# Estimating a ratio of waiting times from holding-field lines

A uniaxial magnetic bit sits in a stray field $B$ along its easy axis. How much longer does it wait, on average, before a thermal flip when its magnetization is aligned with that field than when it is opposed? The ratio can be estimated by integrating a force along the reversal path.

The bit is modelled as a single domain that reverses by uniform rotation. Its zero-field barrier is $60\,kT$, and $B$ is 5 percent of the anisotropy field $B_K$. Let $u$ be the component of the magnetization along its starting direction, as a fraction of the saturation value $M_s$. Both climbs then start at $u=1$ and run leftwards. With $V$ the volume and $f$ the holding field multiplied by $M_sV/kT$, the barrier is

$$
\frac{E_b}{kT}=\int_{u_{\rm top}}^{1} f(u)\,du .
$$

The method has two settings: how the force varies along the path, and where the integration stops. The solid lines keep the stray field constant while the anisotropy field fades in proportion to $u$. Integration stops where the total force vanishes, which is the top of the barrier.

The dashed lines let both contributions fade together. That is the force law of a bit with no stray field whose anisotropy has been raised or lowered by 5 percent. Each dashed line starts from the same corner as the solid line of its colour.

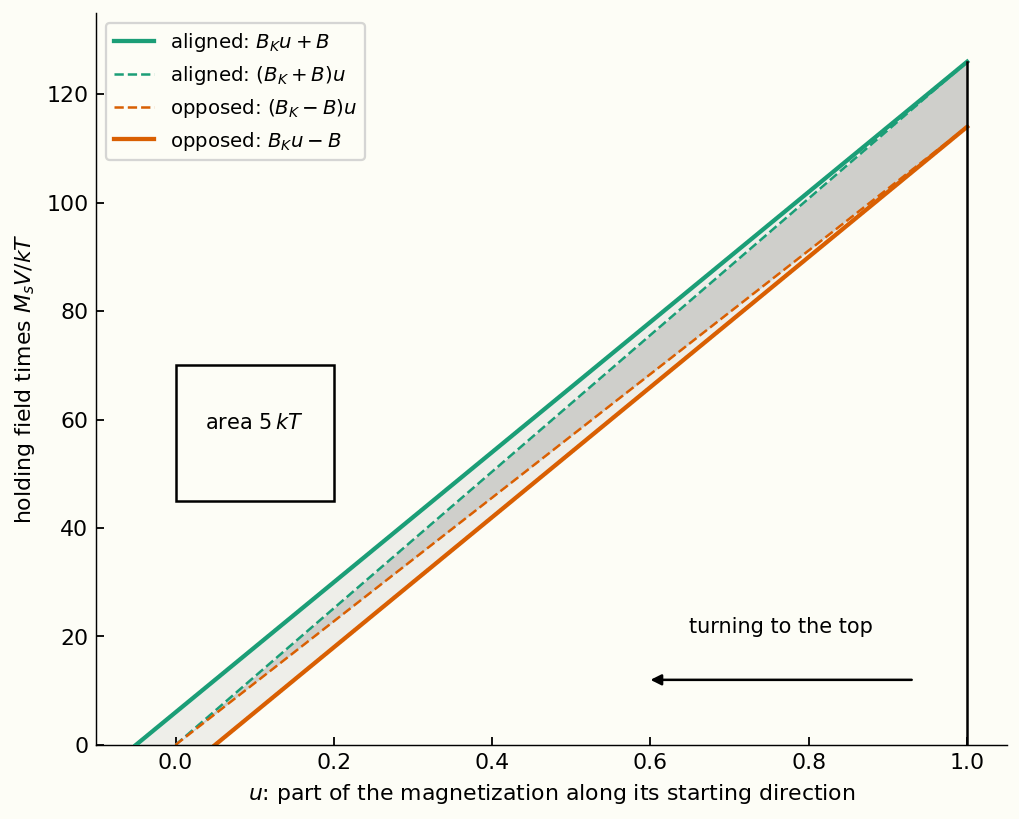

## Reading the barriers

The open rectangle sets the scale: its width of 0.2 times its height of 25 is $5\,kT$. I take reading errors of $\pm1$ vertically and $\pm0.005$ horizontally, independent of each other.

The solid orange line reaches 114 at the right-hand edge and meets the horizontal axis at $u=0.05$. The triangle beneath it gives the opposed barrier:

$$
\frac{E_{\rm opp}}{kT}=\tfrac12(1-0.05)\times114=54.2\pm0.6 .
$$

For the aligned state, take the same two readings on the solid teal line. Its foot lies on the other side of $u=0$, so the triangle is longer as well as taller. Its area should come out within about 0.6 of $66.2\,kT$. The difference between the barriers is therefore $(12.0\pm0.8)\,kT$.

## From barriers to waiting times

The right-hand corners serve a second purpose. At $u=1$, the height of each line is the stiffness of its well against small tilts. A stiffer well confines the magnetization more tightly and holds less thermal population than its depth alone implies. Flips in the two directions must balance in equilibrium, so the mean waiting times $\tau$ are in the ratio of the well populations. To leading order for high barriers,

$$
\frac{\tau_{\rm aligned}}{\tau_{\rm opposed}}
\approx\frac{f_{\rm opp}(1)}{f_{\rm aligned}(1)}\,e^{12.0}
\approx1.5\times10^5 .
$$

The reading error of 0.8 sits in the exponent, so it becomes a factor of $e^{0.8}\approx2.2$ either way. The estimate runs from about $7\times10^4$ to $3\times10^5$. The stiffness correction, roughly 10 percent, is well inside that range.

## What the settings do

**The force law.** Between the dashed lines lies only the dark wedge, which closes at the origin. Its area is half its height at the right-hand edge, or $6\,kT$. The solid lines enclose that wedge and the two pale slivers beside it, $12\,kT$ in all. The slivers together therefore have the same area as the wedge, although they vanish at the corners where the climbs begin.

This choice changes the exponential factor in the ratio by $e^6\approx400$, far more than the reading error does. It also limits what a small-tilt measurement can tell: the stiffness at $u=1$ is the same for a 5 percent stray field and a 5 percent change in anisotropy. The barriers differ because the two force laws separate further along the path.

**The stopping point.** Suppose both integrations end at $u=0$ instead. The aligned climb loses the small triangle to the left of zero, with area $\tfrac12\times0.05\times6=0.15$. The opposed climb continues past its top and picks up an equal negative area. Both barriers fall by $0.15\,kT$, less than the reading error, and their difference is unchanged. The shift grows as the square of the stray field: at 30 percent of $B_K$ it would be $5.4\,kT$ in each barrier, still cancelling in the difference.

That cancellation has a physical basis. The difference between the barriers is the energy gap between the two end states, $2M_sVB$, whatever the height of the pass they share. In a sufficiently wide bit, a domain wall offers a cheaper route than uniform rotation, and both triangles then overestimate the true barriers. The $12\,kT$ difference survives as long as the end states remain uniform and share one lowest pass.